Appendix: Mobile channel charge and the weight of a gate-coupled mirror

The exponential weight of a gate-coupled mirror rests on the weak-inversion assumption: the mobile channel charge is left out of the charge balance that fixes the surface potential. Keeping that charge makes the weight depend on the input current and adds a term to its temperature law.

A.1 Model

Two long n-channel charge-trap (SONOS) cells share a control gate at voltage V_G, with sources and bodies grounded. They are matched except for their trapped charge, which is immobile and shifts the threshold V_T without changing the gate-stack capacitance C per area. An imposed input current I_in sets V_G, and the weight is w = I_out/I_in. Write U = kT/q, with q the elementary charge.

The channel electrons form a sheet of charge magnitude Q per area and obey Boltzmann statistics with a bias-independent prefactor. The depletion charge is taken as linear in the surface potential ψ, with capacitance C_d per area, so the slope factor is n = 1 + C_d/C. With V the local quasi-Fermi potential measured from the source,

Q = 2nCU exp[(ψ − ψ₀ − V)/U],  (1)

C(V_G − V_T) = nC(ψ − ψ₀) + Q.  (2)

Equation (1) defines the reference potential ψ₀, common to both cells, and the charge balance (2) defines V_T. Eliminating ψ and setting x = Q/(2nCU) gives

(V_G − V_T)/(nU) − V/U = ln x + 2x.  (3)

For width W, length L and a field-independent mobility μ, the current is I = μ(W/L)∫Q dV, taken from source to drain. By (3), dV = −U(2 + 1/x)dx. Both cells are saturated, meaning that x at the drain is set to zero. With x from here on denoting the source value,

i = I/I_s = x + x²,  I_s = 2nμCU²W/L.  (4)

A.2 Where the assumption enters

Dropping Q from (2) removes 2x from (3) and x² from (4), leaving I = I_s exp[(V_G − V_T)/(nU)]. The gate voltage and I_s cancel in the ratio of the two currents, so the weight is

w₀ = exp(a),  a = q(V_T,in − V_T,out)/(nkT),  (5)

independent of I_in. At fixed threshold difference and n, a is proportional to 1/T, and

d(ln w₀)/dT = −(ln w₀)/T.  (6)

A.3 First correction

With Q retained, (4) gives ln x = ln i − ln(1 + x), and (3) at the source becomes

(V_G − V_T)/(nU) = ln i + H(i),

where H = 2x − ln(1 + x) and x = [√(1 + 4i) − 1]/2. Subtracting the input cell's equation from the output cell's gives the logarithmic weight deficit

δ = ln(w₀/w) = H(w i_in) − H(i_in).  (7)

Differentiation gives dH/di = 1/(1 + x), so H = i − i²/2 + … . Solving (7) by iteration, for i_in and w₀i_in both small compared with 1,

δ = (w₀ − 1)i_in − ½(w₀ − 1)(3w₀ + 1)i_in² + … .  (8)

To first order, therefore, w = w₀(1 − δ₁), with δ₁ = (w₀ − 1)i_in.

For a > 0 the first term is also a bound. Since ln i + H increases with i, w exceeds 1. Since 0 < dH/di < 1, (7) then gives 0 < δ < (w − 1)i_in < δ₁. The fractional loss 1 − w/w₀ is smaller than δ, so it stays below a tolerance ε if

I_in ≤ εI_s/(w₀ − 1).  (9)

A.4 Temperature law

The derivative of ln i + H with respect to ln i is 1 + x. The differential of (7) is thus

(1 + x_out) d(ln w) = da − (x_out − x_in) d(ln i_in).

Hold I_in, n, C and the threshold difference fixed, and let μ vary as T^(−m). Then i_in varies as T^(m−2), and

T d(ln w)/dT = [−a + (2 − m)(x_out − x_in)]/(1 + x_out).  (10)

Expanding (10) and using (8) to replace a by ln w in the leading term gives, to first order in i_in,

d(ln w)/dT = −(ln w)/T + (i_in/T)[a w₀ + (1 − m)(w₀ − 1)].  (11)

A.5 Size for the SONOS pair

Take V_T,in − V_T,out = 50 mV at T = 300 K. The assumed model parameters are n = 1.5, C = 350 nF/cm², μ = 200 cm²/(V s), W/L = 1 and m = 1.5; the following values belong to this model. They give a = 1.29, w₀ = 3.63 and I_s = 140 nA, and (6) gives a slope of −0.430 %/K.

In the table, w and δ come from solving (7) numerically, and the slope d(ln w)/dT comes from (10). The last two columns are in %/K.

I_in (nA) | w | δ | δ₁ | d(ln w)/dT | −(ln w)/T
0.1 | 3.62 | 0.00187 | 0.00187 | −0.428 | −0.429
1 | 3.57 | 0.0180 | 0.0187 | −0.417 | −0.424
10 | 3.17 | 0.137 | 0.187 | −0.344 | −0.384

At 1 nA the weight lies 1.8 % below w₀. The correction term in (11) is 0.0080 %/K, against 0.0073 %/K for the unexpanded difference between the last two columns. At 10 nA the weight loss reaches 13 %, and the slope is smaller in magnitude than (ln w)/T by 10 %. At all three currents the mobile charge lowers the weight and weakens its fall with temperature. By (9), the weight stays within 1 % of w₀ for input currents up to 0.53 nA.

The weight w from (7) is plotted against I_in for a threshold difference of 50 mV at 300 K, with the model parameters above. It stays close to w₀ up to the marked current, the bound (9) for a tolerance of 1 %, and falls increasingly below w₀ at larger currents. The first-order form w₀(1 − δ₁) follows it at small currents but always overestimates the loss, visibly so by 10 nA.

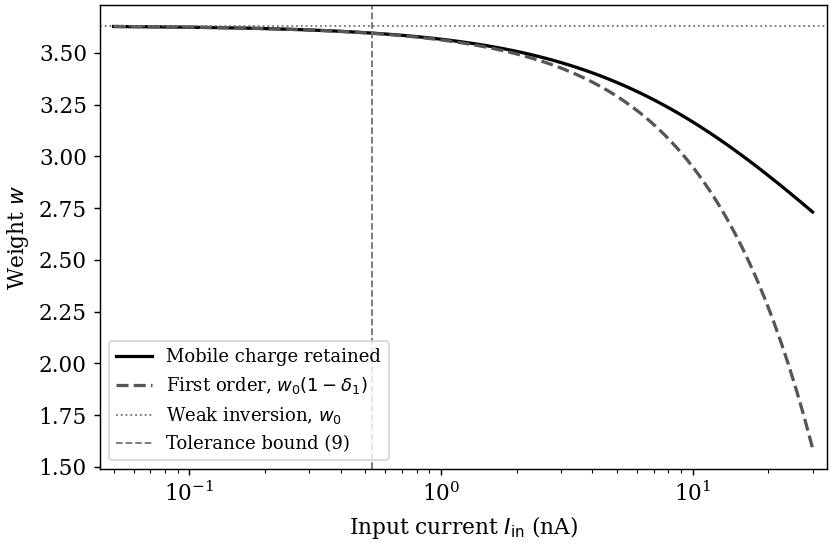

